## Diffusion error in a transpiration measurement of WO₂(OH)₂

Steam passing over tungsten trioxide takes up tungsten by

$$\mathrm{WO_3(s)+H_2O(g)\rightleftharpoons WO_2(OH)_2(g)} .$$

The gas leaves the saturator through a capillary of length $L$ and cross-section $A$, with $x$ measured from its inlet. The premises are:

- steady one-dimensional transport at uniform temperature $T$ and total pressure $P$, with a flat velocity profile of speed $u>0$;
- a dilute hydroxide vapour with constant diffusion coefficient $D$, an ideal gas, and no exchange with the capillary wall;
- saturation at the inlet, $c(0)=c_{\rm eq}=p_{\rm eq}/RT$, and complete removal at the far end, $c(L)=0$.

The apparent pressure is $p_{\rm app}=P\,\dot n_{\rm v}/\dot n$, where $\dot n_{\rm v}$ is the molar flow of vapour collected and $\dot n=uAP/RT$ that of the gas. With the vapour flux $J=\dot n_{\rm v}/A$ this gives $p_{\rm app}=JRT/u$.

### Dimensional analysis and solution

The five quantities $J, c_{\rm eq}, u, L, D$ involve amount, length and time, so they form two independent groups:

$$f=\frac{J}{u c_{\rm eq}}=\frac{p_{\rm app}}{p_{\rm eq}},\qquad \mathrm{Pe}=\frac{uL}{D}.$$

Hence $f$ depends on Pe alone. To find it, write the constant flux $J=uc-D\,dc/dx$ as

$$\frac{d}{dx}\left(c\,e^{-ux/D}\right)=-\frac{J}{D}e^{-ux/D}.$$

Integration from $0$ to $L$ with the two end conditions gives $c_{\rm eq}=(J/u)(1-e^{-\mathrm{Pe}})$, so

$$\boxed{\frac{p_{\rm app}}{p_{\rm eq}}=\frac{1}{1-e^{-\mathrm{Pe}}}}$$

The relative excess is $f-1=1/(e^{\mathrm{Pe}}-1)$. It stays below a tolerance $\varepsilon$ if

$$\mathrm{Pe}>\mathrm{Pe}_\varepsilon=\ln\frac{1+\varepsilon}{\varepsilon}.$$

### The two regimes

**Large Pe** (large $u$ or $L$, small $D$). Expanding in $e^{-\mathrm{Pe}}$,

$$f=1+e^{-\mathrm{Pe}}+O(e^{-2\mathrm{Pe}}).$$

The error falls exponentially with flow speed and length.

**Small Pe** (small $u$ or $L$, large $D$). Expanding the exponential,

$$f=\frac{1}{\mathrm{Pe}}+\frac12+\frac{\mathrm{Pe}}{12}+O(\mathrm{Pe}^3),\qquad J\simeq\frac{Dc_{\rm eq}}{L}+\frac{uc_{\rm eq}}{2}.$$

As $u\to0$ the flux tends to a finite diffusive value, while the apparent pressure diverges as $1/u$.

The leading forms $f=1$ and $f=1/\mathrm{Pe}$ meet at $\mathrm{Pe}=1$, where $f=$ 1.58. For small tolerances, $\mathrm{Pe}_\varepsilon=\ln(1/\varepsilon)+\varepsilon+O(\varepsilon^2)$: to leading order, a tenfold tighter tolerance adds $\ln 10$ to the required Pe.

The full result bends smoothly from the falling line $1/\mathrm{Pe}$ to the level $f=1$, and it departs most from the nearer of the two, in relative terms, where they cross. Plotted is the pressure ratio $f$ against Pe on logarithmic axes, together with both leading forms; since $f$ depends on Pe alone, the curve holds for any capillary within the premises.

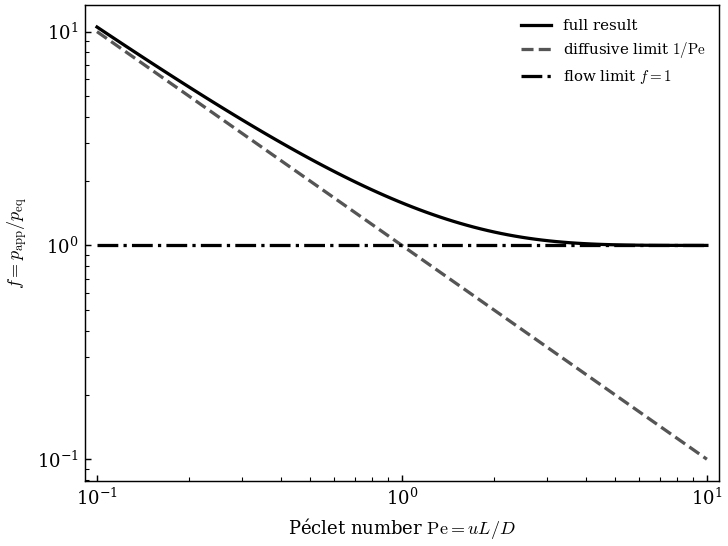

### Scaling with the operating conditions

Let $D\propto T^m/P$, with $m>1$. Substituting $u=\dot nRT/(AP)$ gives

$$\mathrm{Pe}=\frac{\dot nRTL}{APD}\propto\frac{\dot nL}{A}\,T^{1-m}.$$

At fixed molar flow, pressure cancels; a wider capillary or a higher temperature lowers Pe. At fixed speed, instead, $\mathrm{Pe}\propto PLT^{-m}$.

The error carries over to the thermodynamic evaluation. For unit activity of WO₃, $K=p_{\rm eq}/p_{\rm H_2O}$, and the apparent constant is $fK$. Therefore

$$\Delta G^\circ_{\rm app}-\Delta G^\circ=RT\ln(1-e^{-\mathrm{Pe}}).$$

Applying $\Delta H^\circ=RT^2\,d\ln K/dT$ at fixed $\dot n$, $P$ and steam pressure gives

$$\Delta H^\circ_{\rm app}-\Delta H^\circ=(m-1)RT\,\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1},$$

which tends to $(m-1)RT$ for small Pe and to zero for large Pe.

### Numbers for a model capillary

Take $T=$ 1300 K, $P=$ 10⁵ Pa, $L=$ 20 mm, a diameter $d=$ 4 mm and $\dot n=$ 4 × 10⁻⁶ mol/s. The transport parameters are assumed: $D=$ 2 cm²/s at these conditions and $m=$ 1.75. Then $u=$ 3.44 cm/s and $\mathrm{Pe}=$ 3.44, so the apparent pressure is too high by 3.31 %.

For $\varepsilon=$ 0.01 the requirement is $\mathrm{Pe}>$ 4.62, which this flow does not meet. Changing one quantity at a time, with the others held fixed, places the boundaries at:

| Quantity | Crossover, $\mathrm{Pe}=1$ | Tolerance, $\mathrm{Pe}=\mathrm{Pe}_\varepsilon$ |
|---|---:|---:|
| $\dot n$ (mol/s) | 1.16 × 10⁻⁶ | 5.37 × 10⁻⁶ |
| $L$ (mm) | 5.81 | 26.8 |
| $d$ (mm) | 7.42 | 3.45 |

The model's shifts are −0.352 kJ/mol in $\Delta G^\circ$ and 0.923 kJ/mol in $\Delta H^\circ$.

Two flows remove the error without a value of $D$. Let $p_1$ be the apparent pressure at $\dot n$ and $p_2$ that at $2\dot n$, with saturation at both. Since $p_1/p_2=1+e^{-\mathrm{Pe}}$, with Pe taken at the lower flow,

$$p_{\rm eq}=p_1\left(2-\frac{p_1}{p_2}\right).$$

In the model, doubling the flow reduces the excess to 0.103 %, which meets the tolerance.